# Power-up of an SRAM cell under a linear supply ramp

**Problem.** The voltage difference $v$ between the two storage nodes of an SRAM cell obeys, during power-up,

$$\frac{dv}{dt}=r\,t\,v+b+\xi(t),\qquad \langle\xi(t)\rangle=0,\qquad \langle\xi(t)\,\xi(t')\rangle=2D\,\delta(t-t').$$

Find the probability that the cell settles with $v>0$ when the ramp starts long before the gain changes sign. Show how this probability depends on the ramp time, and apply the result to a random-number mode with a fast ramp.

## Premises and conventions

1. The supply rises linearly from $0$ to $V_{DD}$ in the ramp time $T$. The net gain of the latch, a rate, is $k(V-V_c)$ at supply voltage $V$, with constant $k>0$ and $0<V_c<V_{DD}$.
2. Time $t$ is counted from the instant at which $V=V_c$. Then $V-V_c=V_{DD}\,t/T$, and the gain is $rt$ with
$$r=\frac{kV_{DD}}{T}>0 .$$
3. The drive $b$ (in V/s) represents the mismatch of the cell. It is constant during the ramp and does not depend on $T$.
4. The noise $\xi$ is Gaussian and white. Its strength $D>0$ (in V²/s) is constant and does not depend on $T$.
5. The ramp starts at $t=-a$, with $a>0$, from a fixed difference $v(-a)=v_0$.
6. The stored state is the sign of the solution $v$ of the linear equation. Saturation of the latch is taken to limit the magnitude of $v$ and to preserve this sign. For the limit of late reading, the gain $rt$ is continued to all later times.

The standard normal distribution function is

$$\Phi(x)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{x}e^{-y^2/2}\,dy=\frac12\left[1+\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)\right].$$

## Step 1: Solve the linear equation

Define $Z(t)=e^{-rt^2/2}\,v(t)$. The factor $e^{-rt^2/2}$ is a smooth, non-random function, so the ordinary product rule holds:

$$\frac{dZ}{dt}=e^{-rt^2/2}\left(\frac{dv}{dt}-r\,t\,v\right)=e^{-rt^2/2}\,[\,b+\xi(t)\,].$$

Integration from $-a$ to $t$ gives

$$Z(t)=v_0e^{-ra^2/2}+b\int_{-a}^{t}e^{-rs^2/2}ds+\int_{-a}^{t}e^{-rs^2/2}\,\xi(s)\,ds .$$

Since $e^{-rt^2/2}>0$, $Z(t)$ and $v(t)$ have the same sign. It therefore suffices to find the distribution of $Z(t)$.

## Step 2: Mean and variance

$Z(t)$ is a constant plus a linear functional of Gaussian noise, so it is Gaussian. The noise has zero mean, hence

$$M(t)=\langle Z(t)\rangle=v_0e^{-ra^2/2}+b\int_{-a}^{t}e^{-rs^2/2}ds .$$

For the variance, the delta function removes one of two time integrals:

$$\Sigma^2(t)=\int_{-a}^{t}\!\!\int_{-a}^{t}e^{-r(s^2+s'^2)/2}\,2D\,\delta(s-s')\,ds\,ds'
=2D\int_{-a}^{t}e^{-rs^2}ds .$$

The exponent in the variance is twice that in the mean, because the weight of the noise enters squared.

**Check by the moment equation.** Let $S(t)$ be the variance of $v$ itself. The deviation $\eta=v-\langle v\rangle$ obeys $d\eta=r\,t\,\eta\,dt+\sqrt{2D}\,dW$, where $W$ is a standard Wiener process. Itô's formula gives

$$d(\eta^2)=2r\,t\,\eta^2dt+2D\,dt+2\sqrt{2D}\,\eta\,dW .$$

The last term averages to zero, so

$$\frac{dS}{dt}=2r\,t\,S+2D,\qquad S(-a)=0 .$$

The function $S(t)=e^{rt^2}\Sigma^2(t)$ satisfies both conditions: differentiating the exponential gives $2rtS$, and differentiating the integral gives $e^{rt^2}\,2D\,e^{-rt^2}=2D$.

## Step 3: Probability at finite times

For a Gaussian variable with mean $M$ and standard deviation $\Sigma$, the substitution $y=(z-M)/\Sigma$ gives

$$P(Z>0)=\int_0^\infty\frac{e^{-(z-M)^2/(2\Sigma^2)}}{\Sigma\sqrt{2\pi}}\,dz
=\frac{1}{\sqrt{2\pi}}\int_{-M/\Sigma}^{\infty}e^{-y^2/2}dy=\Phi\!\left(\frac{M}{\Sigma}\right),$$

where the last equality uses the symmetry of the integrand. Thus, for $t>-a$,

$$P[v(t)>0]=\Phi\!\left(\frac{M(t)}{\Sigma(t)}\right).$$

The integrals follow from the definition of the error function:

$$\int_{-a}^{t}e^{-rs^2/2}ds=\sqrt{\frac{\pi}{2r}}\left[\operatorname{erf}\!\left(t\sqrt{\tfrac r2}\right)+\operatorname{erf}\!\left(a\sqrt{\tfrac r2}\right)\right],$$

$$\int_{-a}^{t}e^{-rs^2}ds=\frac12\sqrt{\frac{\pi}{r}}\left[\operatorname{erf}(t\sqrt r)+\operatorname{erf}(a\sqrt r)\right].$$

## Step 4: Early start and late reading

Let $a\sqrt r\to\infty$ at fixed $r$ and $v_0$. The term $v_0e^{-ra^2/2}$ vanishes: the negative gain before $t=0$ erases the starting value. Let also $t\sqrt r\to\infty$. All four error functions tend to $1$, so

$$M_\infty=b\sqrt{\frac{2\pi}{r}},\qquad \Sigma_\infty^2=2D\sqrt{\frac{\pi}{r}} .$$

The sign does settle. The noise integral in $Z(t)$ is a martingale with bounded variance, so by the martingale convergence theorem it converges with probability one. The limit $Z_\infty$ is Gaussian with positive variance and is therefore nonzero with probability one. From some time on, $Z(t)$, and with it $v(t)$, keeps the sign of $Z_\infty$.

The ratio of mean to standard deviation is

$$x=\frac{M_\infty}{\Sigma_\infty}
=\frac{b\sqrt2\,(\pi/r)^{1/2}}{\sqrt2\,\sqrt D\,(\pi/r)^{1/4}}
=\frac{b}{\sqrt D}\left(\frac{\pi}{r}\right)^{1/4}.$$

Hence

$$\boxed{P(v>0)=\Phi\!\left[\frac{b}{\sqrt D}\left(\frac{\pi}{r}\right)^{1/4}\right]}$$

For $b=0$ this gives $1/2$, as the symmetry $v\to-v$ requires. Reversing the sign of $b$ exchanges the two probabilities, since $\Phi(-x)=1-\Phi(x)$.

## Step 5: Dependence on the ramp time

Inserting $r=kV_{DD}/T$ gives

$$x=\frac{b}{\sqrt D}\left(\frac{\pi T}{kV_{DD}}\right)^{1/4}\propto T^{1/4}.$$

The preferred state, the one with the sign of $b$, occurs with probability $\Phi(|x|)$. For $b\neq0$ this probability increases with $T$, so a slower ramp makes the state more deterministic. The power law belongs to the argument $x$; the probability follows through $\Phi$. Doubling $x$ requires a ramp 16 times as long.

The origin of the exponent is visible in the two moments. The mean grows as $r^{-1/2}$, in proportion to the time over which the drive is collected. The standard deviation grows as $r^{-1/4}$, the square root of that time. Their ratio retains $r^{-1/4}$.

The time scale of the decision is $r^{-1/2}$. The share of $\Sigma_\infty^2$ collected within $|t|<r^{-1/2}$ is

$$\sqrt{\frac r\pi}\int_{-1/\sqrt r}^{1/\sqrt r}e^{-rs^2}ds=\operatorname{erf}(1),$$

which equals 0.843.

The start condition also depends on $T$. Since $V=0$ at $t=-a$, premise 2 gives $a=TV_c/V_{DD}$, and

$$a\sqrt r=V_c\sqrt{\frac{kT}{V_{DD}}} .$$

The limit of Step 4 requires this number to be large compared with $1$. It falls as the ramp is made faster, so a fast ramp must be checked against it.

## Step 6: Design rule for random bits

Let $p$, with $1/2<p<1$, be the largest permitted probability of the preferred state, and let $x_p$ be the solution of $\Phi(x_p)=p$. Because $\Phi$ is increasing, the requirement is $|x|\le x_p$. Solving for $T$ with $b\ne0$ gives

$$T\le T_{\max}=\frac{kV_{DD}}{\pi}\left(\frac{x_p\sqrt D}{|b|}\right)^4 .$$

A bound on the bias follows as well. The integrand $e^{-y^2/2}$ does not exceed $1$, so

$$\Phi(|x|)-\frac12=\frac1{\sqrt{2\pi}}\int_0^{|x|}e^{-y^2/2}dy\le\frac{|x|}{\sqrt{2\pi}} .$$

## Numerical illustration: random-number mode with a fast ramp

A model SRAM cell is powered up to $V_{DD}=$ 1 V in $T=$ 10 ns. The model parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| gain slope $k$ | 10¹⁰ V⁻¹ s⁻¹ |
| supply at zero gain $V_c$ | 0.5 V |
| mismatch drive $b$ | 10⁶ V/s |
| noise strength $D$ | 4 × 10⁴ V²/s |
| starting difference $v_0$ | 10 mV |

**Ramp constants.** The gain rises at $r=kV_{DD}/T=$ 1.00 × 10¹⁸ s⁻². The decision time is $r^{-1/2}=$ 1 ns, and the start condition evaluates to $a\sqrt r=$ 5.

**Probability.** The boxed formula gives $x=$ 0.211 and $P(v>0)=$ 0.583. The bias $P-1/2$ is 0.0834, below its bound $x/\sqrt{2\pi}=$ 0.0840. The min-entropy, defined as $-\log_2$ of the larger probability, is 0.778 bit per power-up.

**Check of the limits.** The finite-time formula of Step 3, evaluated from the start of the ramp to its end and including $v_0$, gives a ratio $M/\Sigma$ that differs from $x$ by a relative amount of 1.4 × 10⁻⁵. The early-start result therefore applies to this fast ramp within the model.

**Comparison with a slow ramp.** For $T=$ 1 ms and otherwise equal parameters, $x$ is multiplied by $(T_{\text{slow}}/T_{\text{fast}})^{1/4}=$ 17.8 and becomes 3.74. The probability of the non-preferred state falls from 0.417 to 9.1 × 10⁻⁵.

**Longest permitted ramp.** If the preferred state may occur with probability at most $p=$ 0.6, then $x_p=$ 0.253 and $T_{\max}=$ 21.0 ns. The chosen fast ramp meets this requirement; the slow ramp does not.

At the shortest ramp times the finite-time probability rises well above the boxed limit, because the starting difference $v_0$ is no longer erased. Both probabilities are plotted against $T$, with $V_{DD}=$ 1 V and the parameters of the table held fixed. For longer ramps the two curves merge and rise together through the permitted $p$ at $T_{\max}$.

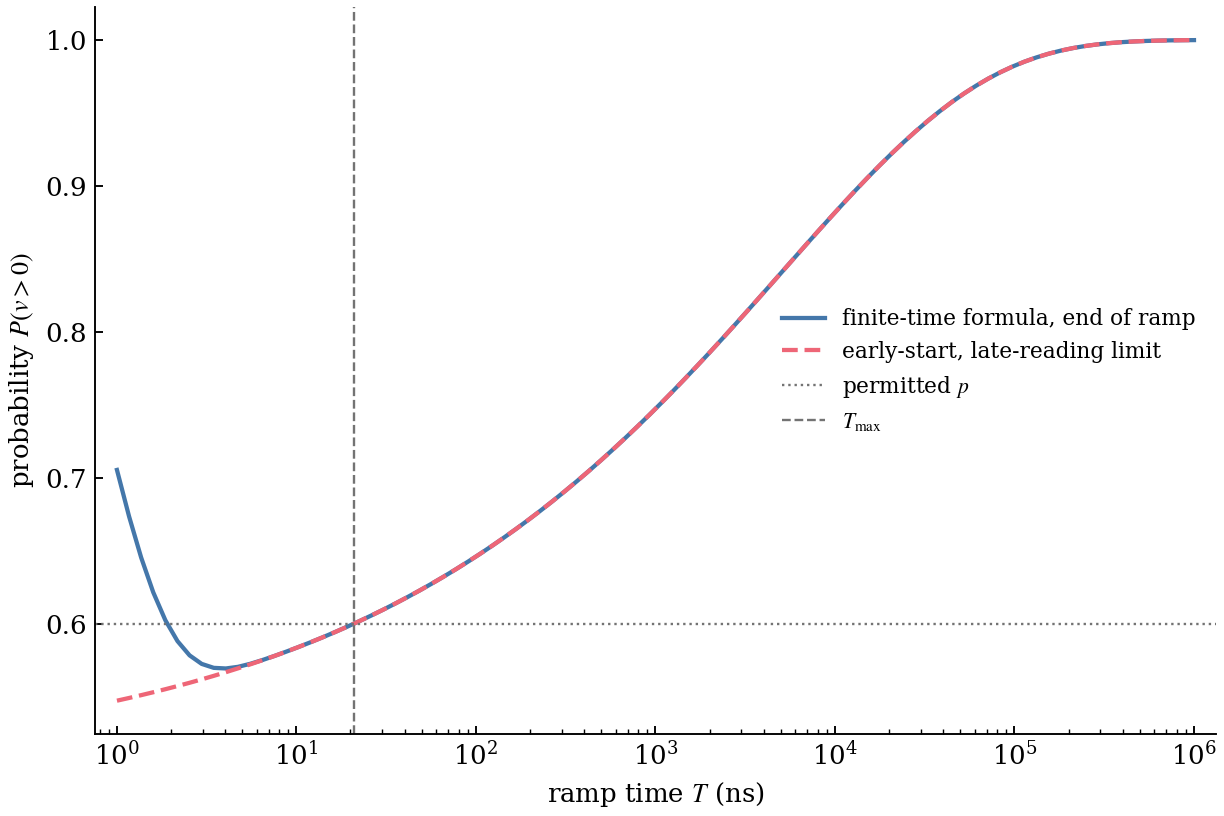

